# Azbel–Kaner resonance and the mass it measures

## Premises

I take a degenerate Fermi liquid in an isotropic quadratic band, with particle charge $-e$, density $n_e$ and Fermi momentum $p_F=\hbar(3\pi^2n_e)^{1/3}$. The quasiparticle mass $m^*$ is defined by the Fermi velocity, $v_F=p_F/m^*$, and the density of states for both spins is $N=3n_e/(m^*v_F^2)$.

The metal fills $x>0$. The static field $B$ and the microwave field $E(x)e^{i\omega t}$ both point along $z$, parallel to the surface. I use SI units, treat the motion semiclassically, and omit spin splitting and the displacement current. Collisions have one relaxation time $\tau$. The Landau interaction consists of its spin-symmetric $l=1$ term, with $F_1>-3$.

I write the change of the distribution as $-(\partial f_0/\partial\varepsilon)\psi$. It shifts the quasiparticle energy by $U(\hat p)=F_1\langle(\hat p\cdot\hat p')\,\psi(\hat p')\rangle$, where the brackets average over the Fermi sphere. The departure from local equilibrium is $\Phi=\psi+U$. With polar angles $\theta,\phi$ about $z$, the linearised Landau–Silin equation and the current density are

$$i\omega\psi+\left(v_x\partial_x+\omega_c\partial_\phi+\frac1\tau\right)\Phi=-ev_zE,\qquad j=-eN\langle v_z\Phi\rangle. \tag{1}$$

The rotation rate $\omega_c=eB/m^*$ follows from $\dot{\mathbf p}=-e\,\mathbf v\times\mathbf B$ with $\mathbf v=\mathbf p/m^*$. The drive is odd in $v_z$, so $\Phi$ is odd too, and there is no charge density and no current along $x$ or $y$. My abbreviations are

$$s=i\omega+\frac1\tau,\qquad R_c=\frac{v_F}{\omega_c},\qquad T_c=\frac{2\pi}{\omega_c},\qquad w=sT_c .$$

## Problem 1. Separating the interaction

*Let $\sigma(q)$ be the conductivity for a field $E\propto e^{iqx}$ when $U$ is dropped and $m^*$ is kept. Express the conductivity $\sigma_F(q)$ of the interacting liquid through it.*

**Solution.** The interaction picks out the $l=1$ part of $\psi$, so $U=(F_1/3)\psi_1$ and $\Phi_1=(1+F_1/3)\psi_1$. The current fixes $\Phi_1=3v_z\langle v_z\Phi\rangle/v_F^2=-m^*v_zj/(n_ee)$. Hence

$$U=-\lambda\,\frac{m^*v_z\,j}{n_ee},\qquad \lambda=\frac{F_1}{3+F_1}.$$

I substitute $\psi=\Phi-U$ in (1) and move $U$ to the right:

$$(s+v_x\partial_x+\omega_c\partial_\phi)\,\Phi=-ev_z\left[E+\frac{i\omega\lambda m^*}{n_ee^2}\,j\right]. \tag{2}$$

This is the equation of independent particles of mass $m^*$, driven by the field in the square bracket. The current is $\sigma$ times that bracket, which gives

$$\frac1{\sigma_F}=\frac1\sigma-\frac{i\omega\lambda m^*}{n_ee^2}. \tag{3}$$

For a uniform field $\sigma=n_ee^2/(m^*s)$, and the coefficient of $i\omega$ in $n_ee^2/\sigma_F$ is

$$m_0=m^*(1-\lambda)=\frac{m^*}{1+F_1/3}.$$

A uniform field therefore measures the inertia $m_0$. I set $U$ aside until Problem 7.

## Problem 2. Conductivity as an integral over the past

*Find $\sigma(q)$ in the unbounded metal for any $B$.*

**Solution.** On an orbit $v_z=v_F\cos\theta$ is constant, $\phi$ grows at the rate $\omega_c$, and $x=X+R_c\sin\theta\sin\phi$ with a fixed centre $X$. A time $t$ earlier, the electron was displaced from its present position by

$$\Delta x=-2R_c\sin\theta\,\sin\frac{\omega_ct}{2}\,\cos\left(\phi-\frac{\omega_ct}{2}\right).$$

Integrating (2) along the orbit with $\lambda=0$, I get

$$\sigma(q)=e^2N\int_0^\infty dt\,e^{-st}\left\langle v_z^2\,e^{iq\Delta x}\right\rangle. \tag{4}$$

The result is even in $q$, so I take $q>0$. The average over $\phi$ gives the Bessel function $J_0(y\sin\theta)$, with $y=2qR_c|\sin(\omega_ct/2)|$. Sonine's integral supplies the average over $\theta$:

$$\frac12\int_0^\pi\sin\theta\cos^2\theta\,J_0(y\sin\theta)\,d\theta=\frac{\sin y-y\cos y}{y^3}\equiv G(y).$$

Thus

$$\sigma(q)=\frac{3n_ee^2}{m^*}\int_0^\infty e^{-st}\,G(y)\,dt. \tag{5}$$

Since $G(0)=1/3$, this reproduces the uniform conductivity of Problem 1.

## Problem 3. Short wavelengths

*Evaluate (5) to leading order for $qR_c\gg1$ and $qv_F\gg|s|$. Which electrons carry the current?*

**Solution.** The envelope of $G$ falls as $y^{-2}$, and $\int_0^\infty G\,dy=\pi/4$. For $qR_c\gg1$ the integrand of (5) is therefore a train of peaks at $t=kT_c$, $k=0,1,2,\dots$, where $y$ vanishes. Near each peak $y\simeq qv_F|t-kT_c|$. Across its width $1/(qv_F)$, the second condition lets me replace $e^{-st}$ by $e^{-kw}$.

The peak $k=0$ is one-sided and contributes

$$\frac{3n_ee^2}{m^*}\,\frac{\pi}{4qv_F}=\frac Aq,\qquad A=\frac{3\pi n_ee^2}{4p_F}.$$

At $B=0$, where $y=qv_Ft$, this is the whole result. It contains neither $\tau$ nor $m^*$. Each later peak is two-sided and has twice the weight, so

$$\sigma(q)=\frac Aq\left(1+2\sum_{k\ge1}e^{-kw}\right)=\frac Aq\coth\frac w2. \tag{6}$$

To identify the carriers I return to (4). At $t=kT_c+t'$ with small $t'$, the displacement is $\Delta x\simeq-v_xt'$. The integral over $t'$ gives $2\pi$ times a Dirac delta function of $qv_x$ for $k\ge1$. For $k=0$ it gives half as much, plus a term odd in $v_x$ that averages to zero.

The current is thus carried by electrons with $v_x=0$, which sit at the two turning points of the motion in $x$. By symmetry each turning point supplies half of every peak.

## Problem 4. The surface

*Let the field be confined to a skin layer much thinner than $R_c$. Which returns survive, and what kernel results?*

**Solution.** An electron whose shallowest point lies in the layer spends the rest of its orbit deeper in the metal. It passed through the layer at each of the earlier times $kT_c$, so its half of (6) keeps all the returns.

An electron whose deepest point lies in the layer is on a circle that crosses the surface. It has completed no revolution, so its half of (6) keeps the term $k=0$ and loses the rest.

I now define my surface model by two premises. The surface acts on the kernel by deleting those lost returns. The remaining kernel is treated as translation invariant and acts on the field continued evenly to $x<0$. Then

$$\sigma(q)=\frac Aq\left[\frac12\coth\frac w2+\frac12\right]=\frac Aq\,S,\qquad S=\frac1{1-e^{-w}}. \tag{7}$$

The factor $S=\sum_{k\ge0}e^{-kw}$ adds the passages through the layer, each revolution bringing a phase lag $\omega T_c$ and a survival probability $e^{-T_c/\tau}$. As $B\to0$, $S\to1$. The impedances below belong to this surface model.

## Problem 5. The surface impedance

*Calculate $Z=E(0)/\int_0^\infty j\,dx$.*

**Solution.** Maxwell's equations give $E''=i\omega\mu_0j$ for $x>0$. One integration yields $Z=-i\omega\mu_0E(0)/E'(0^+)$. The evenly continued field has a jump $2E'(0^+)$ in its slope at the origin, so its Fourier transform is

$$E_q=-\frac{2E'(0^+)}{q^2+i\omega\mu_0\sigma(q)}.$$

Transforming back at $x=0$, I find

$$Z=\frac{2i\omega\mu_0}{\pi}\int_0^\infty\frac{dq}{q^2+i\omega\mu_0\sigma(q)}. \tag{8}$$

I insert (7), define the length $\delta_0=(\mu_0\omega A)^{-1/3}$ and put $u=q\delta_0$:

$$Z=\frac{2i\omega\mu_0\delta_0}{\pi}\int_0^\infty\frac{u\,du}{u^3+iS}.$$

For $b$ off the negative real axis, Euler's beta integral gives, with principal powers,

$$\int_0^\infty\frac{u\,du}{u^3+b}=Cb^{-1/3},\qquad \int_0^\infty\frac{du}{(u^3+b)^2}=\frac23\,Cb^{-5/3},\qquad C=\frac{2\pi}{3\sqrt3}. \tag{9}$$

Because $|e^{-w}|<1$, the real part of $S$ is positive and $b=iS$ lies in the upper half-plane. The first integral then gives the Azbel–Kaner formula

$$Z(B)=Z(0)\left[1-\exp\left(-\frac{2\pi(i\omega+1/\tau)}{\omega_c}\right)\right]^{1/3},\qquad Z(0)=\frac{4\mu_0\omega\delta_0}{3\sqrt3}\,e^{i\pi/3}. \tag{10}$$

The phase of $Z(B)$ lies between $\pi/6$ and $\pi/2$, so the surface absorbs power at every field.

The two terms in the denominator of (8) have equal modulus at $q=1/\delta_B$, where $\delta_B=\delta_0|S|^{-1/3}$. I call $\delta_B$ the skin depth. The premises of Problems 3 and 4 then read $\delta_B\ll R_c$ and $\delta_B\ll v_F/|s|$.

## Problem 6. Resonances and their period

*Locate the resonances of (10) and extract a mass from them.*

**Solution.** I put $\nu=\omega/\omega_c$, which is proportional to $1/B$, and $r=e^{-2\pi\nu/(\omega\tau)}$. Then $e^{-w}=re^{-2\pi i\nu}$, and the modulus and phase $\chi$ of $Z(B)/Z(0)$ obey

$$\left|\frac{Z(B)}{Z(0)}\right|^6=(1-r)^2+4r\sin^2\pi\nu,\qquad \chi=\frac13\arctan\frac{r\sin2\pi\nu}{1-r\cos2\pi\nu}.$$

The modulus oscillates between the envelopes $(1-r)^{1/3}$ and $(1+r)^{1/3}$. It touches the lower one at $\nu=n$, with $n=1,2,\dots$, where all passages add in phase. These are the resonances $\omega=n\omega_c$. They are deep when $\omega_c\tau\gg2\pi$, for then $r$ is close to 1.

At each resonance $\chi$ rises through zero with slope

$$\left.\frac{d\chi}{d\nu}\right|_{\nu=n}=\frac{2\pi}{3}\,\frac{r}{1-r}. \tag{11}$$

I use this rising zero to mark the resonance, since its position does not depend on $\tau$. The resonance fields $B_n$ satisfy

$$\frac1{B_n}=\frac{ne}{m^*\omega},\qquad m^*=\frac{e}{\omega\,\Delta(1/B)}, \tag{12}$$

where $\Delta(1/B)$ is the constant spacing of neighbouring resonances in $1/B$.

## Problem 7. Restoring the interaction

*A uniform field measures $m_0$. Show that the resonances measure $m^*$, up to a relative correction of order $\lambda\delta_B/(rR_c)$.*

**Solution.** The bracket in (2) is local in $x$, so (3) applies to the kernel (7) as well. It gives

$$\sigma_F=\frac{A\delta_0S}{u-i\eta S},\qquad \eta=\frac{3\pi\lambda}{4}\,\frac{\omega\delta_0}{v_F}=\frac{3\pi\lambda}{4}\,\frac{\nu\delta_0}{R_c}.$$

To first order in $\eta$, the scaled integrand of (8) becomes

$$\frac1{u^2+iS/(u-i\eta S)}\simeq\frac{u}{u^3+iS}+\frac{\eta S^2}{(u^3+iS)^2}.$$

With both integrals of (9), the impedance of the interacting liquid is

$$Z_F=Z(B)\left[1+\frac23\,\eta\,e^{-2\pi i/3}S^{2/3}\right],\qquad |\eta|\,|S|^{2/3}\ll1. \tag{13}$$

At $\nu=n$ the factor $S=1/(1-r)$ is real, and the bracket adds the phase $-\eta(1-r)^{-2/3}/\sqrt3$. Dividing by the slope (11), I find that the zero of the phase moves to $\nu=n+\Delta\nu_n$, with

$$\frac{\Delta\nu_n}{n}=\frac{3\sqrt3}{8}\,\frac{\lambda}{r}\,\frac{\delta_B}{R_c}. \tag{14}$$

Here $r$, $\delta_B$ and $R_c$ are taken at $B_n$. The linearisation of the phase requires $2\pi|\Delta\nu_n|\ll1-r$, that is $|\eta|(1-r)^{-2/3}\ll r$.

The mass read from the $n$th resonance is then $m^*(1-\Delta\nu_n/n)$ to first order. In a uniform field the interaction changes the measured mass by the fraction $\lambda$. At resonance that fraction is multiplied by a factor of order $\delta_B/(rR_c)$, so in the limit $\delta_B/(rR_c)\to0$ the period gives the full quasiparticle mass $m^*$.

## Problem 8. Copper belly orbits at 24 GHz

*Represent the belly of copper's Fermi surface by a sphere with the assumed parameters $n_e$ = 8.5 × 10²⁸ m⁻³, $m^*/m_e$ = 1.4, $\tau$ = 0.2 ns and $F_1$ = 0.3, where $m_e$ is the free-electron mass. For a frequency of 24 GHz, check the premises, find the first four resonances, and find the mass that their spacing returns.*

**Solution.** All the numbers that follow belong to this model sphere. Its Fermi velocity is 1.12 × 10⁶ m/s, and $\omega\tau$ = 30.2. The zero-field skin depth is $\delta_0$ = 114 nm. Equation (10) gives $Z(0)$ a real part of 0.00830 Ω and an imaginary part of 0.0144 Ω.

Since $|1-e^{-w}|<2$, the skin depth satisfies $\delta_B<2^{1/3}\delta_0$. For $B\le B_1$ I also have $\omega_c\le\omega<|s|$. Both $\delta_B/R_c$ and $\delta_B|s|/v_F$ are therefore bounded by $2^{1/3}\delta_0|s|/v_F$ = 0.019, and the two thin-skin conditions hold.

The interaction gives $\lambda$ = 0.0909 and $\eta$ = 0.00327. Over the four resonances, $\eta(1-r)^{-2/3}/r$ is at most 0.012, so (14) applies. Equations (10), (12) and (14) give:

| $n$ | $B_n$ (T) | $R_c$ (μm) | $\delta_B$ (nm) | $Z(B_n)/Z(0)$ | $\Delta\nu_n/n$ (%) |
|---|---|---|---|---|---|
| 1 | 1.20 | 7.46 | 65.2 | 0.573 | 0.064 |
| 2 | 0.600 | 14.9 | 79.5 | 0.698 | 0.048 |
| 3 | 0.400 | 22.4 | 88.1 | 0.775 | 0.043 |
| 4 | 0.300 | 29.8 | 94.1 | 0.827 | 0.043 |

The dips grow shallower with $n$, because the period lengthens and fewer electrons survive a revolution. Without the Landau shifts, the spacing is $\Delta(1/B)$ = 0.833 T⁻¹.

The ratio $\nu=\omega/\omega_c=B_1/B$ is varied in the figure, which shows $|Z(B)/Z(0)|$ from (10) at fixed $\omega\tau$ = 30.2, without the Landau shifts. The modulus touches its lower envelope at the evenly spaced resonances $\nu=n$, where it takes the tabulated values, from 0.573 at $n=1$ to 0.827 at $n=4$. As the field falls, both envelopes approach 1 and the oscillation fades, while the spacing that measures $m^*$ stays the same.

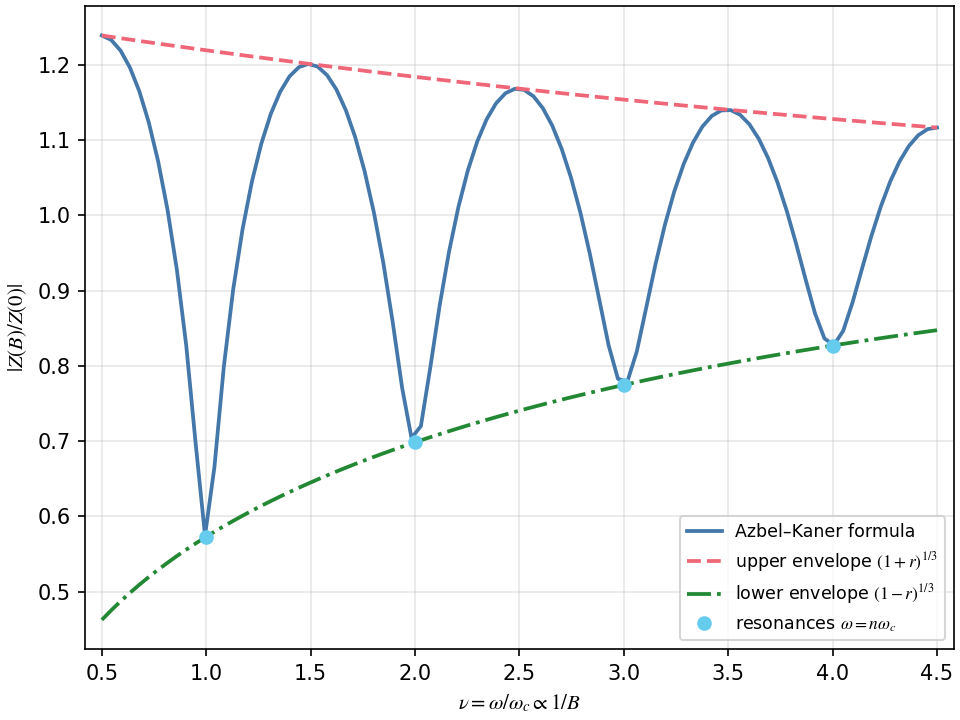

With the shifts, I take the mean spacing between the first and fourth resonances. Equation (12) then returns the apparent mass

$$m_{\rm app}=\frac{3m^*}{3+\Delta\nu_4-\Delta\nu_1},$$

which is 1.3995 $m_e$. A uniform field would measure $m_0$ = 1.27 $m_e$, which lies 9.1 % below $m^*$. The resonance period returns the model's quasiparticle mass, 1.4 $m_e$, to better than a tenth of a percent.